# Steady surface composition of receding borosilicate glass

## Model

A planar, semi-infinite B₂O₃–SiO₂ glass with bulk atomic ratio $r=\mathrm{B/Si}$ loses both oxides to steam at temperature $T$ and steam pressure $p$:

$$\tfrac12\mathrm{B_2O_3}+\tfrac12\mathrm{H_2O}\rightleftharpoons\mathrm{HBO_2(g)}$$

$$\tfrac12\mathrm{B_2O_3}+\tfrac32\mathrm{H_2O}\rightleftharpoons\mathrm{B(OH)_3(g)}$$

$$\mathrm{SiO_2}+2\,\mathrm{H_2O}\rightleftharpoons\mathrm{Si(OH)_4(g)}$$

We take ideal surface activities, $y$ for B₂O₃ and $1-y$ for SiO₂, where $y$ is the surface mole fraction of B₂O₃. Its bulk counterpart is $y_0=r/(r+2)$. The gases are ideal and in equilibrium with the surface. The products cross a boundary layer, with a common mass-transfer coefficient $h$, into a stream free of boron and silicon. Mass action gives the atomic fluxes

$$J_B=k_By^{1/2},\qquad J_S=k_S(1-y),\qquad k_i=\frac{hN_AP_i}{RT}.$$

Here $P_B$ is the summed equilibrium pressure of the two boron species over pure B₂O₃, and $P_S$ is that of Si(OH)₄ over pure SiO₂. On this page $k_B$ denotes a flux coefficient.

## Dimensional analysis

Let $n_S$ be the bulk number density of silicon, $D$ the boron diffusivity in the glass and $t$ the time. The five quantities $k_B,k_S,n_S,D,t$ involve three dimensions: amount, length and time. They give the scales

$$v_S=k_S/n_S,\qquad \ell=D/v_S,\qquad \tau=D/v_S^2$$

and two dimensionless groups besides $r$, namely $\kappa=k_B/k_S=P_B/P_S$ and $\theta=t/\tau$.

## Steady state

In steady recession at speed $v$, the composition profile travels unchanged with the surface. The gas therefore carries off the bulk material swept up: $J_S=n_Sv$ and $J_B=rn_Sv$. Dividing these gives

$$q\,y^{1/2}=1-y,\qquad q=\frac{k_B}{rk_S}=\frac{\kappa}{r},$$

whose positive root is

$$\boxed{y^{1/2}=\frac{\sqrt{q^2+4}-q}{2}=\frac{2}{\sqrt{q^2+4}+q}}$$

The steady composition is thus independent of $D$ and $h$. The speed is

$$v=v_S(1-y)=v_By^{1/2},\qquad v_B=\frac{k_B}{rn_S}=qv_S.$$

## Small and large $q$

Expanding the square root gives $y^{1/2}=1-q/2+q^2/8+\dots$ for small $q$ and $y^{1/2}=q^{-1}-q^{-3}+\dots$ for large $q$. Hence:

| Regime | Surface fraction $y$ | Speed $v$ | Limiting step |
|---|---|---|---|
| $q\ll1$ | $1-q+q^2/2+\dots$ | $v_B(1-q/2+\dots)$ | boron removal |
| $q\gg1$ | $q^{-2}(1-2q^{-2}+\dots)$ | $v_S(1-q^{-2}+\dots)$ | silicon removal |

The crossover is at $q=1$, where $v_B=v_S$. There $y$ is 0.382 and $v$ is 0.618 times either limiting speed.

The steady surface mole fractions, $y$ for B₂O₃ and $1-y$ for SiO₂, are plotted against $q$, the only parameter they depend on; the SiO₂ curve is also the reduced speed $v/v_S$. For small $q$ the surface is almost pure B₂O₃ and $v/v_S\simeq q$, while for large $q$ it is almost pure SiO₂ and $y$ falls as $q^{-2}$. The two leading limits of $y$ meet at $q=1$, where the full solution passes smoothly below them.

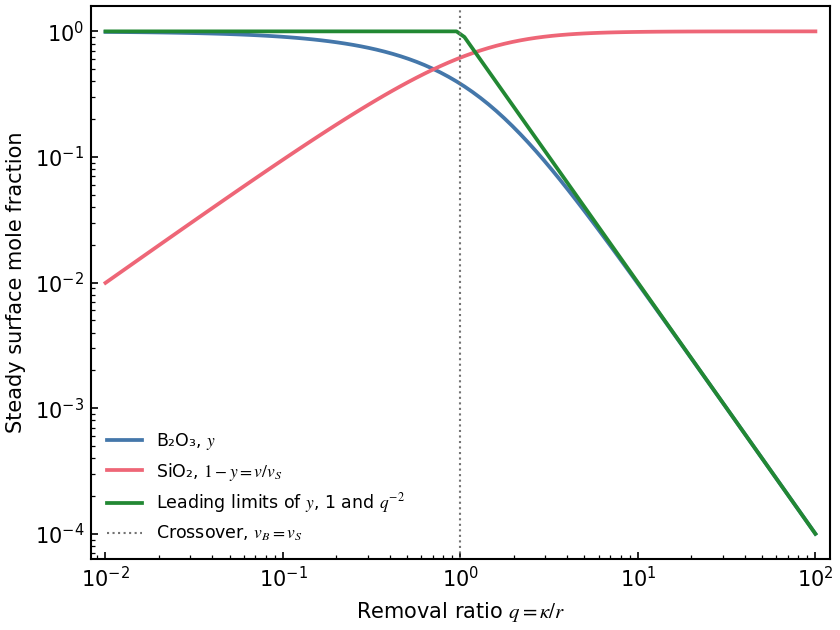

## Boron content

At fixed $\kappa$, the same expansions give

$$\frac{y}{y_0}=\frac{2r}{\kappa^2}\left(1+\frac r2+\dots\right)\qquad(r\to0),$$

$$\frac{1-y}{1-y_0}=\frac\kappa2\left(1+\frac{4-\kappa}{2r}+\dots\right)\qquad(r\to\infty).$$

The boundary between depletion and enrichment differs from the crossover $r=\kappa$. The flux ratio $J_B/J_S$ rises with $y$ and equals $r\kappa/(2\sqrt{y_0})$ at $y=y_0$. The steady surface is therefore boron-depleted when $\kappa>2\sqrt{y_0}$. For $\kappa\ge2$ this holds at every $r$. For $\kappa<2$ the surface is depleted below $r_c=2\kappa^2/(4-\kappa^2)$ and enriched above it.

## Steam pressure

At fixed $T$ and $h$, the reactions give $k_S\propto p^2$ and $k_B\propto p^{1/2}(1+p/p_*)$, where $p_*$ is the steam pressure at which the two boron species carry equal fluxes. Then $q\propto p^{-3/2}(1+p/p_*)$, and

$$\frac{d\ln y}{d\ln p}=\frac{q}{\sqrt{q^2+4}}\;\frac{p+3p_*}{p+p_*}.$$

More steam therefore raises the steady boron fraction. For $q\gg1$ the exponent is $3-2p/p_*+\dots$ well below $p_*$ and $1+2p_*/p+\dots$ well above it.

## Short and long times

Take $r\ll1$ and $q^2y_0\gg1$, with uniform $n_S$ and constant $D$. To leading order the surface is then a perfect boron sink receding at $v_S$. Write the local B/Si ratio as $r(1-w)$, and the depth below the moving surface as $\ell\xi$. Diffusion in an initially uniform glass obeys

$$w_\theta=w_{\xi\xi}+w_\xi,\qquad w(0,\theta)=1,\qquad w(\xi,0)=0,$$

with the solution

$$w=\tfrac12\operatorname{erfc}\frac{\xi+\theta}{2\sqrt\theta}+\tfrac12e^{-\xi}\operatorname{erfc}\frac{\xi-\theta}{2\sqrt\theta}.$$

At long times $w\to e^{-\xi}$, so $\ell$ is the steady depletion depth. The boron flux is $rk_SF$, where

$$F=-w_\xi(0,\theta)=1+\frac{e^{-\theta/4}}{\sqrt{\pi\theta}}-\tfrac12\operatorname{erfc}\frac{\sqrt\theta}{2}.$$

Equating this flux to $k_By^{1/2}$ gives $y=F^2/q^2$. The limits are

$$F\simeq\frac1{\sqrt{\pi\theta}}+\frac12\quad(\theta\ll1),\qquad F\simeq1+\frac{2e^{-\theta/4}}{\sqrt\pi\,\theta^{3/2}}\quad(\theta\gg1),$$

and their leading terms cross at $\theta=1/\pi$. The sink premise $y\ll y_0$ requires $\theta\gg1/(\pi q^2y_0)$.

## Low-boron oxide during wet reflow

Consider a deposited oxide with $r$ = 0.05, held in steam at 1173 K for 1800 s. The assumed model parameters are $P_B$ = 100 Pa, $P_S$ = 0.1 Pa, $h$ = 1 cm/s and $n_S$ = 2 × 10²² cm⁻³. All results below belong to this model.

With $\kappa$ = 1000 and $q$ = 20000, silicon removal limits the recession. The steady surface fraction is $y$ = 2.50 × 10⁻⁹, against $y_0$ = 0.0244 in the bulk. The speed is 0.00309 nm/s, which removes 5.56 nm during the anneal. To leading order, halving $r$ quarters $y$ and leaves $v$ unchanged.

For three assumed diffusivities, the table gives the state at the end of the anneal; $F^2$ is the ratio of $y$ to its steady value.

| $D$ (cm²/s) | $\ell$ (nm) | $\tau$ (s) | $\theta$ | $F^2$ |
|---|---|---|---|---|
| 10⁻¹⁶ | 3.24 | 1050 | 1.72 | 1.22 |
| 10⁻¹⁵ | 32.4 | 1.05 × 10⁴ | 0.172 | 3.69 |
| 10⁻¹⁴ | 324 | 1.05 × 10⁵ | 0.0172 | 23.3 |

Each $\theta$ lies far above $1/(\pi q^2y_0)$ = 3.3 × 10⁻⁸, so the sink premise holds. With the slowest diffusion the surface ends within a factor of two of its steady boron fraction. With the fastest it still holds more than ten times that fraction.